APPENDIX: POSITION, MOMENTUM AND HAMILTONIAN FROM GALILEAN COVARIANCE

A.1 Premises and conventions

Indices a, b, c, d run over 1, 2, 3, repeated indices are summed, δ_ab is the Kronecker symbol, and ε_abc is the antisymmetric symbol with ε_123 = 1. States transform actively under the unitary operators

exp(−i u·P/ħ)  translation by u,
exp(−i θ n·J/ħ)  rotation by θ about the unit vector n,
exp(+i v·K/ħ)  boost by velocity v at time t = 0,
exp(−i H t/ħ)  evolution through time t.

Premise 1 (Galilei commutators). The self-adjoint generators satisfy

[P_a, P_b] = 0,  [K_a, K_b] = 0,  [K_a, P_b] = iħ M δ_ab,  (1)
[J_a, J_b] = iħ ε_abc J_c,  [J_a, P_b] = iħ ε_abc P_c,  [J_a, K_b] = iħ ε_abc K_c,  (2)
[H, P_a] = 0,  [H, J_a] = 0,  [K_a, H] = iħ P_a,  (3)

where M is a positive number.

Premise 2 (position). The three self-adjoint components Q_a commute with each other. A translation by u adds u to the mean position, a rotation turns Q as a vector, and a boost at t = 0 leaves Q unchanged. To first order in u the translation gives

(1 + i u·P/ħ) Q_a (1 − i u·P/ħ) = Q_a + (i/ħ) u_b [P_b, Q_a] = Q_a + u_a.

Comparing coefficients of u_b, and expressing the other two rules in the same way,

[Q_a, P_b] = iħ δ_ab,  [J_a, Q_b] = iħ ε_abc Q_c,  [K_a, Q_b] = 0.  (4)

Premise 3 (irreducibility). Define L = Q × P and S = J − L. The set Q, P, S is irreducible: a self-adjoint operator that commutes with all its members is a real multiple of the identity. This is the form of Schur's lemma used below.

Premise 4 (domains). The commutators hold on a common dense invariant domain. The canonical relations and the rotation algebra also hold in integrated form, as relations between unitary groups. Symmetric operators constructed below are essentially self-adjoint on that domain, and a vanishing commutator there means that the bounded functions of the two operators commute.

The velocity operator is defined by

V_a = (i/ħ) [H, Q_a],  (5)

because the Schrödinger equation gives d⟨Q_a⟩/dt = ⟨(i/ħ)[H, Q_a]⟩.

A.2 Angular momentum: J = Q × P + S

With L_a = ε_acd Q_c P_d, equation (4) gives

[L_a, Q_b] = ε_acd Q_c (−iħ δ_db) = iħ ε_abc Q_c,
[L_a, P_b] = ε_acd (iħ δ_cb) P_d = iħ ε_abc P_c.

These are the commutators that J has with Q and P. Subtraction gives

[S_a, Q_b] = 0,  [S_a, P_b] = 0.  (6)

Hence S also commutes with L. Since L is the cross product of two operators that L rotates as vectors, [L_a, L_b] = iħ ε_abc L_c. Inserting J = L + S into the first relation of (2), the cross terms vanish and

[S_a, S_b] = iħ ε_abc S_c.  (7)

Thus J = Q × P + S, where S is an angular momentum independent of position and momentum.

The Stone–von Neumann theorem, applied to the integrated canonical relations, represents the state space as L²(R³) ⊗ F. On the first factor Q is multiplication by the coordinates and P is −iħ∇. Operators commuting with all Q and P act on F alone. By (6) this applies to S. Premise 3 then makes S irreducible on F: a self-adjoint operator on F commuting with S would commute with Q, P and S, and would therefore be a number. Let U_J(g) and U_L(g) be the unitary representations of SU(2) generated by J and L, and define U_S(g) = U_J(g) U_L(g)⁻¹. For a rotation about a fixed axis n, n·J and n·L commute, so U_S(g) = exp(−i θ n·S/ħ). Since S commutes with L, U_S(g') commutes with U_L(g), and

U_S(g) U_S(g') = U_J(g) U_S(g') U_L(g)⁻¹ = U_J(gg') U_L(gg')⁻¹ = U_S(gg').

The rotations generated by S thus form a unitary representation of SU(2). SU(2) is compact, so its irreducible unitary representation on F has finite dimension. Traces over F are therefore defined.

A.3 Boost generator: K = MQ

Define D = K − MQ. By (1) and (4),

[D_a, P_b] = iħ M δ_ab − M iħ δ_ab = 0,
[D_a, Q_b] = 0.

So D acts on F alone. In the presence of spin this does not yet make D a number, and two further relations are needed.

First, K and Q are both vectors under J, so D is one too. Because D commutes with L, the rotation is carried by S:

[S_a, D_b] = iħ ε_abc D_c.  (8)

Second, inserting K = MQ + D into [K_a, K_b] = 0 gives

0 = M² [Q_a, Q_b] + M [Q_a, D_b] + M [D_a, Q_b] + [D_a, D_b] = [D_a, D_b].  (9)

Take a = 1, b = 2 in (8), multiply from the right by D_3 and take the trace over F. Cyclic invariance of the trace gives

iħ Tr(D_3²) = Tr([S_1, D_2] D_3) = Tr(S_1 [D_2, D_3]) = 0,  (10)

where the last step is (9). D_3 is Hermitian, so Tr(D_3²) is the sum of the squares of its real eigenvalues. Each eigenvalue must vanish, and D_3 = 0. Cyclic permutation of the indices gives D_1 = D_2 = 0. Therefore

K = MQ.  (11)

A.4 Momentum and free Hamiltonian

Insert (11) into the last relation of (3): M[Q_a, H] = iħ P_a. Definition (5) then yields

V_a = −(i/ħ)[Q_a, H] = −(i/ħ)(iħ P_a/M) = P_a/M,

so that

P = MV.  (12)

The number M, introduced through the commutator of boosts and translations, is thus the ratio of momentum to velocity.

For the Hamiltonian define X = H − P²/(2M). It commutes with P by (1) and (3). Its commutator with Q follows from

[Q_a, P²] = P_b [Q_a, P_b] + [Q_a, P_b] P_b = 2iħ P_a,

which gives

[Q_a, X] = iħ P_a/M − iħ P_a/M = 0.

X therefore commutes with L. It also commutes with J, because H does by (3) and P² is a scalar under rotations. Hence it commutes with S = J − L. All members of the irreducible set commute with X, and Schur's lemma gives X = E₀ with a real number E₀:

H = P²/(2M) + E₀.  (13)

A.5 External influences: the velocity rule alone

Now drop the requirement that H satisfy (3), and allow H to depend on time. Take a spinless particle, for which Q and P alone are irreducible, and keep the canonical relations. At each instant t the operator exp(i M v·Q/ħ) represents an instantaneous boost. It leaves the position unchanged and is required to add v to the velocity (5), now formed with H(t):

exp(−i M v·Q/ħ) V_b exp(i M v·Q/ħ) = V_b + v_b.  (14)

The part linear in v_a is −(i/ħ) M [Q_a, V_b] = δ_ab, or

[Q_a, V_b] = iħ δ_ab/M.  (15)

Define A_b = P_b − M V_b. Then

[Q_a, A_b] = iħ δ_ab − iħ δ_ab = 0.

For a spinless particle the state space is L²(R³), and the three coordinates form a complete commuting set: an operator that commutes with all of them is multiplication by a function. A_b is symmetric because P_b and V_b are. Hence A_b = A_b(Q,t) with real functions A_b, and

V = [P − A(Q,t)]/M.  (16)

To obtain H, use (15) in

[V², Q_a] = V_b [V_b, Q_a] + [V_b, Q_a] V_b = −2iħ V_a/M.

It follows that

(i/ħ) [M V²/2, Q_a] = V_a = (i/ħ) [H, Q_a].

The difference H − M V²/2 commutes with every Q_a, so it is multiplication by a real function W(Q,t). The result is

H = [P − A(Q,t)]²/(2M) + W(Q,t).  (17)

Conversely, let A and W be smooth real functions. The commutator of (17) with Q_a gives (16), and (16) gives (15). The commutator in (15) is a number, so the expansion of the left side of (14) ends at first order in v and reproduces (14). Equation (17) is therefore the general form under the stated premises.

Two consequences show what A contains. First, since [P_a, f(Q)] = −iħ ∂_a f,

[V_a, V_b] = (−[P_a, A_b] + [P_b, A_a])/M² = (iħ/M²)(∂_a A_b − ∂_b A_a).  (18)

The velocity components commute exactly when the curl of A vanishes. Second, let χ(Q,t) be a smooth real function and ψ' = exp(iχ/ħ) ψ. Then

exp(iχ/ħ) P exp(−iχ/ħ) = P − ∇χ,

while the time derivative of the phase adds −∂χ/∂t to the Hamiltonian. The new state obeys (17) with

A' = A + ∇χ,  W' = W − ∂χ/∂t.

The curl of A, and with it (18), is unchanged by this change of phase.

A.6 Two particles: total and reduced mass

Consider a hydrogen atom in a hydrogen process plasma. The model is an isolated, nonrelativistic pair of spinless point charges: an electron (mass m₁, position x₁, momentum p₁) and a proton (m₂, x₂, p₂). With k = e²/(4πε₀), where e is the elementary charge,

H = p₁²/(2m₁) + p₂²/(2m₂) − k/|x₁ − x₂|.  (19)

A translation, rotation or boost acts on both particles, so the generators add. Equation (11) for each particle gives

P = p₁ + p₂,  K = m₁x₁ + m₂x₂,
[K_a, P_b] = iħ (m₁ + m₂) δ_ab.

The mass in the Galilei algebra is M = m₁ + m₂, independent of the interaction. The position belonging to the whole atom is Q = K/M, the centre of mass. Define further

r = x₁ − x₂,  p = (m₂p₁ − m₁p₂)/M,  μ = m₁m₂/M.

Then [r_a, p_b] = iħ (m₂ + m₁) δ_ab/M = iħ δ_ab, and r and p commute with Q and P. For example, [Q_a, p_b] = iħ (m₁m₂ − m₂m₁) δ_ab/M² = 0. Inverting the definitions,

p₁ = (m₁/M) P + p,  p₂ = (m₂/M) P − p.

In the kinetic energy the cross terms are P·p/M and −P·p/M, which cancel. The squares add to

P²(m₁ + m₂)/(2M²) + p²(1/m₁ + 1/m₂)/2 = P²/(2M) + p²/(2μ).

Hence

H = P²/(2M) + h,  h = p²/(2μ) − k/|r|.  (20)

Here Q and P are not irreducible, since r and p commute with them. This is why the operator h stands where (13) has a number. In the same variables J = Q × P + r × p, so r × p takes the place of S. The internal Hamiltonian h has the form (17), with r, p and μ for Q, P and M, with A = 0 and with W = −k/|r|.

On an internal eigenstate, h becomes a number. To find its lowest value, let n = r/|r|, a₁ = ħ²/(μk) and

B = p − i(ħ/a₁) n,  B† = p + i(ħ/a₁) n.

Since p·n − n·p = −iħ ∇·n = −2iħ/|r|,

B†·B = p² − 2ħ²/(a₁|r|) + ħ²/a₁².

Division by 2μ and the definition of a₁ give

h = B†·B/(2μ) − μk²/(2ħ²).  (21)

For smooth φ of compact support, ⟨φ, B†·B φ⟩ = ‖Bφ‖² ≥ 0. The surface term of the partial integration around r = 0 vanishes with the area of the enclosing sphere. By Kato's theorem these functions determine the self-adjoint operator h, so the bound extends to its whole domain. Equality requires Bφ = 0, or ∇φ = −nφ/a₁, which is solved by the normalisable function φ = exp(−|r|/a₁). The lowest internal energy is therefore

E₀ = −μk²/(2ħ²).  (22)

The function φ depends on |r| alone, so (r × p)φ = 0. States of the form f(Q)φ(r) are carried into states of the same form by all the generators. On them Q and P are irreducible, and (11), (12) and (13) hold with S = 0, total mass M and the constant (22).

A.7 Numerical illustration

Let the atom be in its lowest internal state and move at the given speed v = 3000 m/s. Its centre-of-mass factor is the plane wave exp(iMv·Q/ħ), a generalised eigenfunction of P with eigenvalue Mv. The electron and proton masses give

M = m₁ + m₂ = 1.6735 × 10⁻²⁷ kg,
μ = m₁m₂/M = 9.1044 × 10⁻³¹ kg.

From (12), the magnitude of the momentum is

P = Mv = 5.021 × 10⁻²⁴ kg m/s.

The two terms of (13) are

P²/(2M) = 47.00 meV,
E₀ = −μk²/(2ħ²) = −13.5983 eV,

and their sum is

H = P²/(2M) + E₀ = −13.5513 eV,

with zero energy assigned to the separated particles at rest. Replacing μ by m₁ in (22), which corresponds to the limit m₂ → ∞, would lower E₀ by 7.41 meV. The total mass sets the energy of motion of the atom, and the reduced mass sets the constant E₀.

The total energy rises quadratically from E₀ and crosses zero at v = 51.0 km/s, where the energy of motion P²/(2M) equals |E₀|. The plot shows H from (13) against the speed of the hydrogen atom, with the masses fixed and the atom in its lowest internal state. The atom remains bound beyond the crossing, because its internal energy is E₀ at every speed.

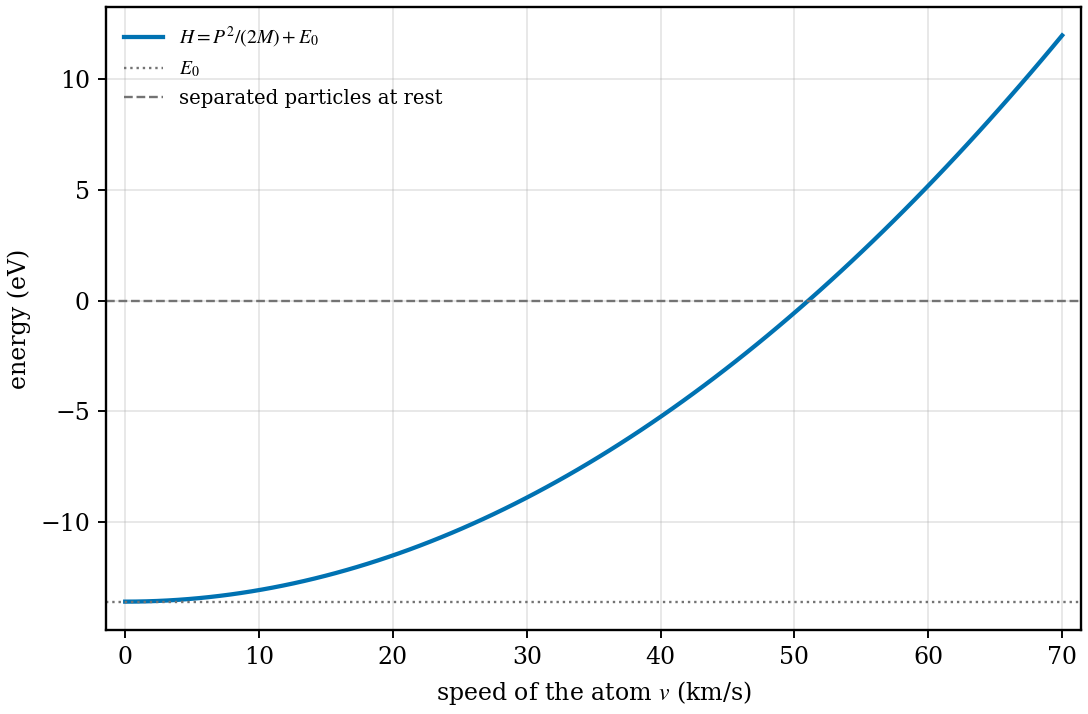

